# Does the ozone half-cycle of a TiN etch saturate if its rate falls exponentially with depth?

**Question**

I am modelling a two-step etch cycle for TiN. An ozone dose oxidises the top of the film, and after a purge an HF dose removes the oxide. For the ozone step I take an Elovich law, in which the rate falls with the depth $d$ already oxidised as $R_0e^{-d/L}$.

Since the rate dies away exponentially, I would expect the depth to level off at a few times $L$ and give a fixed etch per cycle. Does it? If not, how much does a longer dose add, and in what sense is the step self-limiting?

**Answer**

The depth does not level off. Your rate is exponential in *depth*, and this makes it fall as $1/t$ at long *times*. The integral of such a rate grows without bound:

$$d(t)=L\ln\left(1+\frac{R_0t}{L}\right).$$

Each further tenfold increase of a long dose adds a depth that approaches $L\ln 10$, or 2.303 times $L$.

## Premises

1. **Depth.** The modified depth $d$ is the number of oxidised Ti atoms per unit area divided by the number density of Ti in the nitride. It is the area-averaged thickness of nitride consumed, and it is treated as a continuous variable. The film is thicker than any depth considered.

2. **Rate law.** Temperature and ozone pressure at the surface are constant during the dose, so the dose is measured by its duration $t$. With a dot for the time derivative,

   $$\dot d=R_0e^{-d/L},\tag{1}$$

   where $R_0>0$ is the rate on the fresh surface and $L>0$ is the depth over which the rate falls by a factor $e$. Neither depends on $d$ or $t$.

3. **Removal.** The HF step removes all of the modified layer and none of the nitride beneath it, and nothing reacts during the purges. Every cycle therefore starts from the same surface with $d(0)=0$, and the etch per cycle equals $d(t)$.

A sufficient condition for Eq. (1) is a thermally activated step whose barrier rises linearly with depth. If

$$\dot d=v\exp\left(-\frac{E_0+\gamma d}{k_BT}\right)$$

with constant prefactor $v$, initial barrier $E_0$ and slope $\gamma>0$, then splitting the exponential gives $R_0=ve^{-E_0/k_BT}$ and $L=k_BT/\gamma$. The steps below use Eq. (1) whatever its origin.

## Integrating the rate law

Multiply Eq. (1) by $e^{d/L}/L$. By the chain rule the left side becomes a total derivative:

$$\frac{\mathrm d}{\mathrm dt}\,e^{d/L}=\frac{R_0}{L}.$$

The right side is constant, so $e^{d/L}$ grows linearly in time. It starts at 1 because $d(0)=0$, which fixes the solution uniquely as $e^{d/L}=1+R_0t/L$. Define the characteristic time $\tau=L/R_0$ and the reduced dose $x=t/\tau$. Taking the logarithm gives

$$\boxed{d(t)=L\ln\left(1+\frac{R_0t}{L}\right)=L\ln(1+x).}\tag{2}$$

Putting $e^{-d/L}=1/(1+x)$ back into Eq. (1) gives the rate as a function of time:

$$\dot d=\frac{R_0}{1+x}=\frac{L}{t+\tau}.\tag{3}$$

The rate has halved at $t=\tau$. For $t\gg\tau$ it approaches $L/t$, which no longer contains $R_0$.

## Short and long doses

For $s>0$ we have $1-s<1/(1+s)<1$. Integrating over $s$ from 0 to $x$ gives

$$x-\frac{x^2}{2}<\ln(1+x)<x.\tag{4}$$

A short dose therefore oxidises a depth $Lx=R_0t$, with a deficit smaller than the fraction $x/2$ of that value.

For a long dose, write $1+x=x(1+1/x)$ in Eq. (2):

$$d=L\ln\frac{t}{\tau}+L\ln\left(1+\frac{\tau}{t}\right).$$

By Eq. (4) the last term lies between 0 and $L\tau/t$. A plot of etch per cycle against $\ln t$ thus approaches a straight line from above. The slope of this line is $L$, and its extrapolation crosses $d=0$ at $t=\tau$, which then gives $R_0=L/\tau$.

## Why there is no plateau

Solving Eq. (2) for the time needed to reach a depth $D$ gives

$$t(D)=\tau\left(e^{D/L}-1\right).\tag{5}$$

This is finite for every finite $D$, so no depth acts as a ceiling. The time needed to go one further $L$ is

$$t(D+L)-t(D)=\tau(e-1)e^{D/L}.$$

Each successive slice of thickness $L$ takes $e$ times as long as the one before, but each is completed.

The same argument shows what a plateau requires. For a continuous rate law $\dot d=R(d)$ with $R(0)>0$, separation of variables gives

$$t(D)=\int_0^D\frac{\mathrm dy}{R(y)}.$$

If $R$ is positive on the closed interval from 0 to $D$, it has a positive minimum there and the integral is finite. A plateau therefore needs a rate that vanishes at a finite depth, and the exponential has no such zero.

Truncating Eq. (1) to $\dot d=R_0(1-d/L)$ would create one. The solution would be $d=L(1-e^{-x})$, with a plateau at $L$. The two solutions expand as

$$\ln(1+x)=x-\frac{x^2}{2}+\frac{x^3}{3}-\dots,\qquad 1-e^{-x}=x-\frac{x^2}{2}+\frac{x^3}{6}-\dots$$

They agree through second order, so the initial slope and curvature of a dose curve cannot establish that a plateau follows.

## What a longer dose adds

Multiply the dose by a factor $m>1$. From Eq. (2), the gain in depth is

$$\Delta_m(x)=d(mt)-d(t)=L\ln\frac{1+mx}{1+x}.\tag{6}$$

The identity $m(1+x)=(1+mx)+(m-1)$ turns this into

$$\Delta_m(x)=L\ln m-L\ln\left(1+\frac{m-1}{1+mx}\right).$$

The subtracted term is positive. By Eq. (4) it is smaller than $L(m-1)/(1+mx)$, which in turn is smaller than $L/x$. Hence

$$L\ln m-\frac{L\tau}{t}<\Delta_m<L\ln m.\tag{7}$$

The gain rises monotonically with the starting dose, because

$$\frac{\mathrm d\Delta_m}{\mathrm dx}=\frac{L(m-1)}{(1+x)(1+mx)}>0.$$

For $m=10$, each tenfold increase adds slightly more than the previous one once the dose is long, and the gain tends to $L\ln 10$ from below. This constant gain per decade is the logarithmic soft saturation.

## In what sense the step limits itself

Define the dose sensitivity $S$ as the fractional change in depth per fractional change in dose, in the limit of small changes. Equations (2) and (3) give

$$S=\frac{t\,\dot d}{d}=\frac{x}{(1+x)\ln(1+x)}=\frac{1-e^{-u}}{u},\qquad u=\frac dL.\tag{8}$$

The last form equals $\int_0^1e^{-us}\,\mathrm ds$. This integral falls monotonically from 1 at $u=0$ towards 0 as $u$ grows. The step is thus self-limiting in the sense that a longer dose makes the etch per cycle less sensitive to a given fractional dose error.

To find the dose at which $S$ falls to a target $S_*<1$, put $a=1/S_*$. Equation (8) becomes $u-a=-ae^{-u}$, and multiplying by $e^{u-a}$ gives

$$(u-a)e^{u-a}=-ae^{-a}.$$

This is solved by the Lambert function $W$, defined by $We^W=z$. Its lower real branch gives $u=0$, a root introduced by clearing the denominator. The principal branch $W_0$ gives the solution, and Eq. (5) gives the dose:

$$u_*=a+W_0\left(-ae^{-a}\right),\qquad t_*=\tau\left(e^{u_*}-1\right).\tag{9}$$

For $a>1$ the argument lies between $-1/e$ and 0, where $-1<W_0<0$. Hence $a-1<u_*<a$, and the required dose grows exponentially with $1/S_*$.

## Two places with different ozone pressures

Add a fourth premise: $R_0$ is proportional to the local ozone pressure, while $L$ is independent of it. Let a sheltered patch, such as the bottom of a trench, see a fraction $f<1$ of the pressure on an open patch, with $f$ constant in time. Its reduced dose is $fx$, so it lags in each cycle by

$$\delta=L\ln\frac{1+x}{1+fx}.\tag{10}$$

This is Eq. (6) with $m=1/f$ and starting dose $fx$. The lag therefore *increases* with dose and tends to $L\ln(1/f)$. The ratio of the two depths, $1-\delta/d$, still tends to 1, because $\delta$ is bounded and $d$ is not. By premise 3, the difference in etched depth after $N$ cycles is $N\delta$.

## Numerical illustration

Take a model TiN film that obeys the four premises, with assumed parameters $L$ = 0.05 nm and $R_0$ = 0.5 nm/s for the ozone step. The results belong to this model and are not measured properties of TiN.

The ozone dose $t$ runs along a logarithmic axis in the plot, which shows the etch per cycle for these fixed values of $L$ and $R_0$. Beyond $t=\tau$ the Elovich depth of Eq. (2) approaches the straight line $L\ln(t/\tau)$ from above and keeps rising by nearly 0.115 nm per decade. The truncated law is almost indistinguishable from it at short doses, but levels off at $L$ = 0.05 nm.

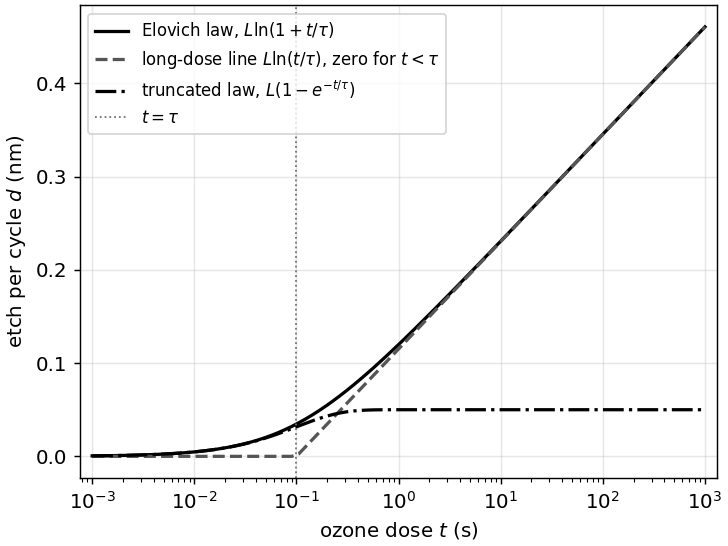

The characteristic time is $\tau$ = 0.100 s, and the limiting gain per decade is $L\ln 10$ = 0.1151 nm. Equations (2), (3), (6) and (8) give:

| Ozone dose $t$ (s) | Etch per cycle $d$ (nm) | Final rate, as % of $R_0$ | Gain from a tenfold dose (nm) | Sensitivity $S$ |
|---|---|---|---|---|
| 0.1 | 0.0347 | 50 | 0.0852 | 0.721 |
| 1 | 0.120 | 9.09 | 0.1109 | 0.379 |
| 10 | 0.231 | 0.990 | 0.1147 | 0.215 |
| 100 | 0.345 | 0.0999 | 0.1151 | 0.145 |

After 10 s the rate is down to 0.99 % of its initial value. Extending the dose to 100 s nevertheless raises the etch per cycle by 50 %. By Eq. (9), reaching a sensitivity of 0.1 takes a dose of 2200 s, at which the etch per cycle is 0.500 nm.

Now run 100 cycles with a sheltered patch at an assumed pressure fraction $f$ = 0.1. With doses of 10 s, the open patch loses 23.08 nm and the sheltered patch 11.99 nm. With doses of 100 s, they lose 34.54 nm and 23.08 nm. The longer dose improves the ratio of the depths from 0.520 to 0.668, while their difference grows from 11.09 nm to 11.47 nm, towards the limit $NL\ln(1/f)$ = 11.51 nm.